# How the H + H₂ bottleneck responds to barrier and mass changes

**Question.** An H atom exchanges collinearly with H₂ in a hydrogen process gas. At fixed total energy $E$, how does the minimum one-way flux respond when the potential or a mass changes?

## The minimum lies on a periodic orbit

Take classical motion on a smooth potential $V$, with the centre of mass at rest. In two mass-weighted coordinates, $\mathcal H=p^2/2+V$. A dividing curve $C$ joins the two branches of the equipotential $V=E$ bordering the reaction channel, with $\nabla V\neq0$ on both. With arc length $s$ and tangential and normal momenta $p_s,p_n$, the one-way flux is

$$W=\int_C ds\int dp_s\int_0^\infty dp_n\,p_n\,\delta(E-\mathcal H)=2\int_C\sqrt{2(E-V)}\,ds .$$

This is twice the Jacobi–Maupertuis action, so a minimising curve is a trajectory. Its velocity vanishes at both ends, so it retraces itself: a **periodic orbit dividing surface** (PODS). Over one period $\tau$, $W=2\oint K\,dt$, with $K$ the kinetic energy.

Because $W$ is stationary, moving the curve has no first-order effect. For atomic positions $x_i$, $ds^2=\sum_i m_i\,dx_i^2$, and varying the integrand gives

$$\delta W=-\oint\delta V\,dt+\sum_i\frac{\delta m_i}{m_i}\oint K_i\,dt,\tag{1}$$

where $K_i$ is atom $i$'s kinetic energy on the unchanged orbit.

## Model surface

Define $q=(x_3-x_1)/2-r_0$ and $a=x_2-(x_1+x_3)/2$, with $r_0$ the saddle-point bond length, and take

$$V=V_0+\tfrac12kq^2-\tfrac12\kappa a^2 .$$

We assume $V_0$ = 0.4 eV, $k$ = 30 eV/Å² and $\kappa$ = 6 eV/Å²; all results are this model's. Initially each mass is $m$ = 1.008 amu, and $E$ = 0.6 eV.

In normal coordinates, $V=V^\ddagger+\omega^2u^2/2-\lambda^2v^2/2$, with saddle energy $V^\ddagger<E$. Every dividing curve spans the $u$ range of the orbit $v=0$, with $ds\ge|du|$ and $V(u,v)\le V(u,0)$. That orbit is therefore the global minimum, with

$$W=2\pi(E-V^\ddagger)/\omega .\tag{2}$$

For equal masses it is the symmetric stretch $a=0$, with $\omega^2=k/2m$, $\tau$ = 16.6 fs and $W=\varepsilon\tau$, where $\varepsilon=E-V_0$.

## Predictions from (1)

1. **Raise $V_0$ by $\Delta$.** The whole orbit loses kinetic energy: $\delta\ln W=-\Delta/\varepsilon$.
2. **Stiffen the stretch.** Since $kq^2/2$ averages to $\varepsilon/2$, $\delta\ln W=-\tfrac12\delta\ln k$.
3. **Add a tilt $fa$.** It vanishes on the orbit, so the first-order effect is zero. The old curve keeps its flux but ceases to be a trajectory, so the minimum falls.
4. **Make the central atom heavier.** It is at rest: no first-order effect.
5. **Make one end atom heavier.** It carries half of $K$: $\delta\ln W=\tfrac14\delta\ln m_1$.
6. **Make both ends heavier.** The contributions add: $\delta\ln W=\tfrac12\delta\ln m_1$.

## Calculation from (2)

The tilt gives $V^\ddagger=V_0+f^2/2\kappa$. For any masses, $\omega^2$ is the positive eigenvalue of $G\,\mathrm{diag}(k,-\kappa)$, where the inverse mass matrix in $(q,a)$ is

$$G=\frac14\begin{pmatrix}m_1^{-1}+m_3^{-1}&m_1^{-1}-m_3^{-1}\\m_1^{-1}-m_3^{-1}&m_1^{-1}+4m_2^{-1}+m_3^{-1}\end{pmatrix}.$$

The table lists changes in $\ln W$.

| Change | Predicted | Calculated |
|---|---|---|
| 1. $\Delta$ = 0.02 eV | -0.100 | -0.105 |
| 2. $k$ multiplied by 1.2 | -0.091 | -0.091 |
| 3. $f$ = 0.3 eV/Å | 0 | -0.038 |
| 4. $m_2$ doubled | 0 | 0 |
| 5. $m_1$ doubled | 0.173 | 0.150 |
| 6. $m_1$ and $m_3$ doubled | 0.347 | 0.347 |

Rows 2, 4 and 6 match because $W\propto\sqrt{m_1/k}$ whenever $m_1=m_3$. In row 5 the PODS turns to $a$ = −0.194 $q$. Keeping the old curve, with effective mass $(G^{-1})_{qq}$, would give 0.159, above the minimum.

The comparison for row 5 extends to any mass of one end atom: the plot shows $W$ relative to its equal-mass value against $m_1/m$, with $m_2=m_3=m$, $\kappa/k$ = 0.20 and $E$ held fixed. The minimum from (2), the flux through the old curve $a=0$ and the first-order prediction $(m_1/m)^{1/4}$ touch at $m_1=m$, because moving the curve has no first-order effect. On either side the PODS turns away from $a=0$, and the minimum falls below the flux through the old curve.

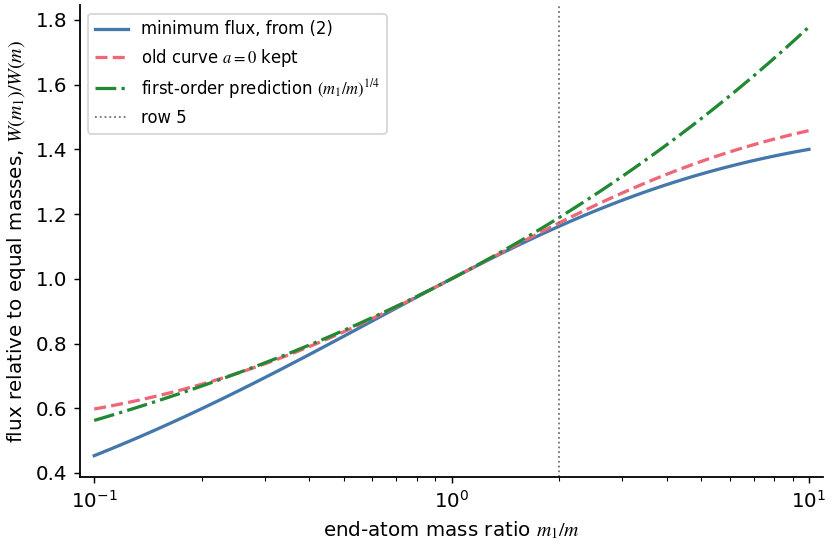

